\section*{The Dufour difference between two thermal conductivities}

A gas mixture has thermal conductivity $k_u$ at uniform composition and $k_s$ once Soret separation has stopped diffusion.

\subsection*{Reciprocity}

Take a nonreacting binary ideal gas, treated as a continuum at constant, uniform pressure $p$, without external forces or radiation. Its molar concentration is $c=p/RT$ and its mole fractions are $x_1$, $x_2$. Let $J$ be the molar flux of species 1 relative to the molar-average velocity, and $q$ the heat flux excluding transported enthalpy. The diffusion coefficient $D_{12}$ and thermal diffusion factor $\alpha$ are defined by
\begin{equation}
J=-cD_{12}\left(\nabla x_1+\alpha x_1x_2\frac{\nabla T}{T}\right),
\end{equation}
so positive $\alpha$ drives species 1 toward the cold side.

The entropy production is $q\cdot X_q+J\cdot X_d$, with forces $X_q=-\nabla T/T^2$ and $X_d=-R\nabla x_1/(x_1x_2)$. The coefficient of $X_q$ in $J$ is $cD_{12}\alpha x_1x_2T$. In linear response, Onsager reciprocity makes this the coefficient of $X_d$ in $q$, the Dufour term:
\begin{equation}
q=-k_u\nabla T-\alpha RTcD_{12}\nabla x_1=-k_s\nabla T+\alpha RTJ.
\end{equation}
The second form follows by eliminating $\nabla x_1$, and gives
\begin{equation}
\Delta k=k_u-k_s=cRD_{12}\alpha^2x_1x_2\ge0,
\end{equation}
since the second law requires $D_{12}\ge0$.

\subsection*{Scaling}

The product $cRD_{12}=pD_{12}/T$ has the dimensions of conductivity. With the molar heat capacity $C_p$, we form a coupling strength and a Lewis number:
\begin{equation}
\epsilon=\frac{\Delta k}{k_s},\qquad \mathrm{Le}=\frac{k_s}{cC_pD_{12}}.
\end{equation}

Assume constant $\alpha$ and $D_{12}\propto T^n/p$, independent of composition. Then $\Delta k$ is independent of pressure and scales as $T^{n-1}$. It is linear in a small minority fraction $x$, with relative correction $-x$, and peaks at $x=1/2$.

The fraction $\Delta k/k_u=\epsilon/(1+\epsilon)$ is $\epsilon-\epsilon^2+\dots$ for weak coupling and $1-1/\epsilon+\dots$ for strong coupling. The crossover $\epsilon=1$ lies at $|\alpha|=\alpha_*=\sqrt{k_s/(cRD_{12}x_1x_2)}$.

\subsection*{Which conductivity governs a transient?}

Linearised about a uniform gas at rest, the balances are $c\,\partial_tx_1=-\nabla\cdot J$ and $cC_p\,\partial_tT=-\nabla\cdot q$. Disturbances proportional to $\exp(iKz-sD_{12}K^2t)$, with wavenumber $K$ and scaled decay rate $s$, obey
\begin{equation}
\delta x_1=-\frac{\alpha x_1x_2}{1-s}\frac{\delta T}{T},\qquad
(s-1)(s-\mathrm{Le})=\epsilon\,\mathrm{Le}\,s.
\end{equation}
Read through Fourier's law, the roots $s_+>s_-$ give apparent conductivities $k_\pm=k_ss_\pm/\mathrm{Le}$. Expanding them at fixed $\epsilon$ gives
\begin{equation}
\begin{aligned}
k_-&=k_s-\Delta k\,\mathrm{Le}+O(\mathrm{Le}^2), &&\mathrm{Le}\to0,\\
k_+&=k_u+\frac{\Delta k}{(1+\epsilon)\mathrm{Le}}+O(\mathrm{Le}^{-2}), &&\mathrm{Le}\to\infty.
\end{aligned}
\end{equation}
In the first limit $s_-\to0$ and composition keeps its Soret profile. In the second, $s_+\to\infty$ and composition stays uniform.

For weak coupling at fixed $\mathrm{Le}\ne1$, the thermal root is
\begin{equation}
s=\mathrm{Le}+\frac{\epsilon\,\mathrm{Le}^2}{\mathrm{Le}-1}+O(\epsilon^2).
\end{equation}
The correction rivals the root spacing when $|\mathrm{Le}-1|\sim\sqrt\epsilon$, which marks the crossover. At $\mathrm{Le}=1$ the quadratic gives $s_\pm=1\pm\sqrt\epsilon+\epsilon/2+\dots$, so the shift is of order $\sqrt\epsilon$.

\subsection*{Silane in hydrogen}

Take SiH$_4$ at $x_1=0.3$ in H$_2$ at 700 K. Assume the model parameters $p=100$ kPa, $D_{12}=2.5$ cm$^2$/s, $\alpha=0.3$, $k_s=0.2$ W/(m K) and $C_p=5\,R$. The results belong to this model.

The difference is $\Delta k=0.675$ mW/(m K), which is 84 percent of its peak over composition. Coupling is weak: $\epsilon$ is 0.338 percent, and $\alpha$ lies far below $\alpha_*=5.16$.

However, $\mathrm{Le}=1.12$ differs from unity by an amount comparable to $\sqrt\epsilon=0.058$. The quadratic gives $s_-=0.975$ and $s_+=1.15$. The faster mode's apparent conductivity therefore exceeds $k_s$ by 2.6 percent, or 7.7 times the Dufour difference.

The exact excess $(k_+-k_s)/\Delta k$ is compared in the figure with its weak-coupling form $\mathrm{Le}/(\mathrm{Le}-1)$, for $\mathrm{Le}>1$ and with $\epsilon$ held at 0.338 percent. The two agree for $\mathrm{Le}-1\gg\sqrt\epsilon$ and approach 1, where $k_+=k_u$, at large $\mathrm{Le}$; below the crossover the weak-coupling form diverges, while the exact excess levels off near $1/\sqrt\epsilon$. The silane mixture lies just above the crossover, where the weak-coupling form gives 9.3 instead of 7.7.

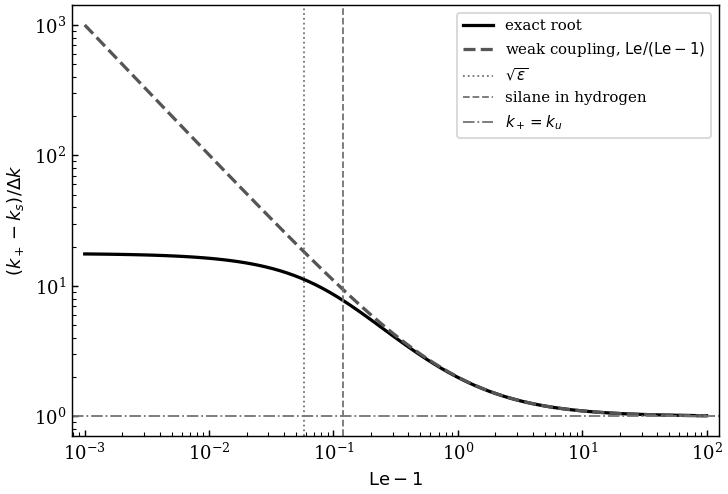

